Logarithmic heating of a long gate finger: conductivity and diffusivity from a transient

Statement

A substrate with constant thermal conductivity k, heat capacity per volume c and diffusivity α = k/c fills a half-space and obeys Fourier's law. It starts at a uniform temperature. From time t = 0 an infinitely long surface strip of width w injects the power p per unit length, spread evenly over its width. The strip has no heat capacity of its own, and the rest of the surface is adiabatic. Define

A = p/(2πk),  u = w/(4√(αt)).

The temperature rise on the centre line of the strip is

θ = A[(√π/u) erf u + E₁(u²)],  (1)

where E₁(y) is the integral of e^(−v)/v over v from y to ∞. Equivalently,

θ = A[ln(16αt/w²) + 2 − γ + R],  0 < R < u²/3,  (2)

with Euler's constant γ = 0.5772. Dropping R gives the logarithmic law.

Let the finger instead have length L and lie on a laterally unbounded chip of thickness d, whose back is held at the initial temperature. The rise at its midpoint then falls below (1) by an amount AD, with

0 ≤ D ≤ E₁(L²/(16αt)) + 2E₁(d²/(αt)).  (3)

The logarithmic law therefore holds when t is long compared with w²/(16α) and short compared with both L²/(16α) and d²/α.

In this window the rise is a straight line in ln t, namely θ = B + A ln(t/t₀), where t₀ is a reference time. Its slope A and level B determine the substrate:

k = p/(2πA),  α = [w²/(16t₀)] exp(Λ − 2 + γ),  c = k/α,  (4)

where Λ = B/A. At fixed B, a small relative error in the slope enters k with the factor −1 and α with the factor −Λ.

The inverse problem

The gate finger of a GaAs transistor is modelled as such a strip, with w = 500 nm, L = 0.1 mm and d = 0.1 mm. A power step of p = 1 W/mm is applied. The readings below are made for the exercise, so the parameters inferred from them belong to the model substrate and are not data on GaAs. The last column is the straight line fitted further on.

t (ns) | reading θ (K) | fitted line (K)
50 | 20.8 | 20.71
100 | 23.0 | 23.15
200 | 25.6 | 25.59
400 | 28.1 | 28.03
800 | 30.4 | 30.47
1600 | 33.0 | 32.91
3200 | 35.3 | 35.35

Each reading has an independent error of standard deviation σ = 0.1 K, rounding included. The times are taken as free of error. Four further standard uncertainties, independent of each other and of the scatter, are common to all readings: 1 % in the power, 2 % in the thermometer's gain, 0.2 K in its zero and 20 nm in the width. The task is to find k, α and c with their uncertainties.

The solution, with standard uncertainties propagated to first order, is

k = 45.2 ± 1.1 W/(m K),
α = 0.27 ± 0.03 cm²/s,
c = 1.67 ± 0.19 J/(cm³ K).

Proof of the heating law

Let x run across the strip from its centre and z into the substrate. A unit of energy per length, released on the surface line x = 0, produces after a delay τ the rise

G = exp[−(x² + z²)/(4ατ)]/(2πkτ).  (5)

This function solves the heat equation. Its z derivative vanishes at z = 0, so the surface is adiabatic, and the integral of cG over the half-plane z > 0 is 1, so it carries the released energy.

Integrating pG over τ from 0 to t gives the surface rise A E₁(x²/(4αt)) for a line source of constant power. The strip is an even superposition of such lines. With |x| = sw/2,

θ = A ∫₀¹ E₁(u²s²) ds.  (6)

The s derivative of E₁(u²s²) is −(2/s) exp(−u²s²). Integration by parts thus turns the integral into E₁(u²) + 2∫₀¹ exp(−u²s²) ds, which is (1).

Next write E₁(y) = −γ − ln y + Ein(y), where Ein(y) is the integral of (1 − e^(−v))/v from 0 to y. That integrand lies between 0 and 1, so 0 < Ein(y) < y. In (6), the term −ln u² gives ln(16αt/w²), and −ln s² integrates to 2. The integral of Ein(u²s²) is R, which lies between 0 and u²/3. This proves (2). Setting t = t₀ in the logarithmic law gives Λ = ln(16αt₀/w²) + 2 − γ, and solving for α gives (4).

Proof of the bound for finite length and thickness

The response to a point pulse factorises in the three directions. The midpoint rise is therefore A times the integral of XYZ/τ over τ from 0 to t, with

X = [2√(πατ)/w] erf[w/(4√(ατ))],
Y = erf[L/(4√(ατ))],
Z = 1 + 2 Σ (−1)ⁿ exp[−n²d²/(ατ)],  n = 1, 2, …

Here X is the mean of the Gaussian in (5) over the width, so 0 < X ≤ 1. The factor Y is the fraction of the lengthwise Gaussian that the finger covers. The sum Z collects image sources of alternating sign at distances 2nd, which keep the back isothermal. Equation (1) is the case Y = Z = 1.

The inequality erfc v ≤ exp(−v²) for v ≥ 0 gives 1 − Y ≤ exp[−L²/(16ατ)]. The terms of Z alternate and decrease, so 0 ≤ 1 − Z ≤ 2 exp[−d²/(ατ)]. Since 1 − YZ = (1 − Y) + Y(1 − Z), the quantity X(1 − YZ) lies between 0 and the sum of these two bounds. Dividing by τ and integrating gives (3).

The fit

Choose t₀ = 400 ns, the geometric mean of the N = 7 times. The values ξᵢ = ln(tᵢ/t₀) then sum to zero, and S = Σξᵢ² = 13.45. Minimising Σ(θᵢ − B − Aξᵢ)² gives

A = Σξᵢθᵢ/S = 3.519 K,  B = Σθᵢ/N = 28.03 K.  (7)

Hence Λ = 7.965, and (4) yields the stated parameters. The sum of squared residuals divided by σ² is 5.1, for five degrees of freedom.

How the errors carry through

Both estimates in (7) are linear in the readings. Their scatter errors δA and δB have variances σ²/S and σ²/N. Their covariance is σ²Σξᵢ/(NS) = 0. Relative to A, the standard deviations are

ε_A = σ/(A√S) = 0.77 %,  ε_B = σ/(A√N) = 1.1 %.

A gain error multiplies every reading by 1 + g, which scales A and B alike and leaves Λ unchanged. A zero error b adds to B and leaves A unchanged. Taking logarithms of (4) and differentiating gives

δln k = δp/p − g − δA/A,
δln α = 2δw/w + (b + δB)/A − Λ δA/A,
δln c = δp/p − g − 2δw/w − (b + δB)/A + (Λ − 1) δA/A.  (8)

The scatter thus contributes ε_A to the relative uncertainty of k, √(ε_B² + Λ²ε_A²) to that of α, and √(ε_B² + (Λ − 1)²ε_A²) to that of c. Independent contributions add in quadrature:

source | k (%) | α (%) | c (%)
scatter | 0.8 | 6.3 | 5.5
power | 1.0 | 0 | 1.0
gain | 2.0 | 0 | 2.0
zero | 0 | 5.7 | 5.7
width | 0 | 8.0 | 8.0
total | 2.4 | 11.6 | 11.5

The gain is the largest contribution for k, and the width is the largest for α.

The factor Λ measures an extrapolation. The fitted line crosses zero at t* = t₀ exp(−Λ) = 0.14 ns, and (4) reads α = w² exp(γ − 2)/(16t*). The diffusivity is thus read at a distance Λ in ln t from the centre of the data. Because k and α share the slope error, their scatter errors have the correlation coefficient Λε_A/√(ε_B² + Λ²ε_A²) = 0.985.

Check of the time window

With the inferred α, the bound on R is largest at the first reading, where it limits AR to 0.014 K. The bound (3) is largest at the last reading, where it limits AD to 3.2 × 10⁻⁴ K. Both are below σ.

The effect of dropping R follows by inserting the values AR(tᵢ), computed from (1) and (2), into (7) as errors of the readings and then using (8). It raises the inferred k by 0.081 % and the inferred α by 0.75 %. Each shift is less than a fifth of the corresponding uncertainty from scatter.

The plot below shows the readings, the fitted line and the full solution (1) against time, for w = 500 nm, p = 1 W/mm and the inferred k and α. The full solution bends away from the line only at times comparable with or shorter than w²/(16α) = 0.58 ns, far ahead of the first reading. The line's zero at t*, which fixes α, lies 3.5 decades before the centre t₀ of the data, so a small error in the slope moves it appreciably.

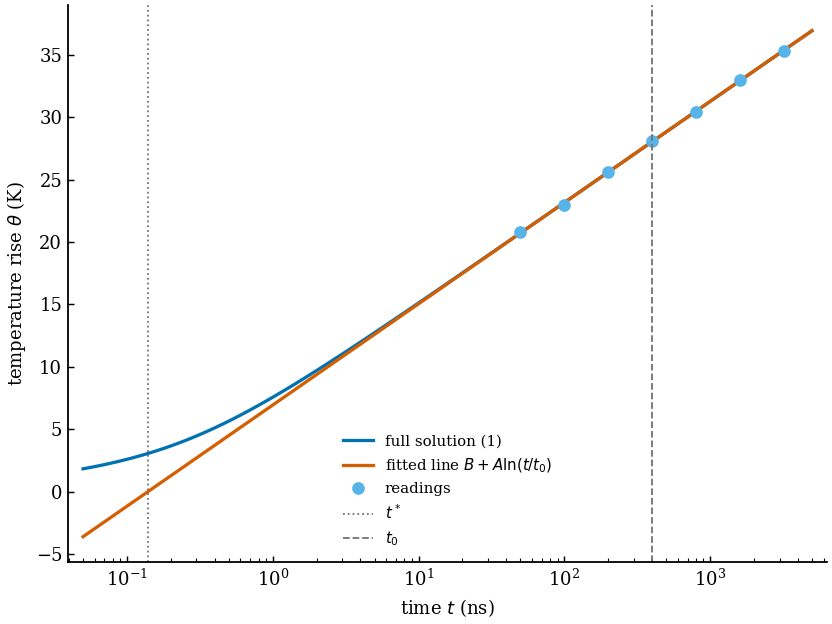

Dependence on where the temperature is read

Suppose the thermometer averages over the strip's width. The distance between a source line and an observed line is then sw, with probability density 2(1 − s) for 0 < s < 1. The mean of −ln s² is 3, so the expansion of E₁ gives the late rise

θ_mean = A[ln(4αt/w²) + 3 − γ].

The slope is the same as in (2), so k is unchanged. Formula (4) applied to such readings returns eα/4, where e is the base of natural logarithms, and its result must be multiplied by 4/e = 1.47 to give the diffusivity.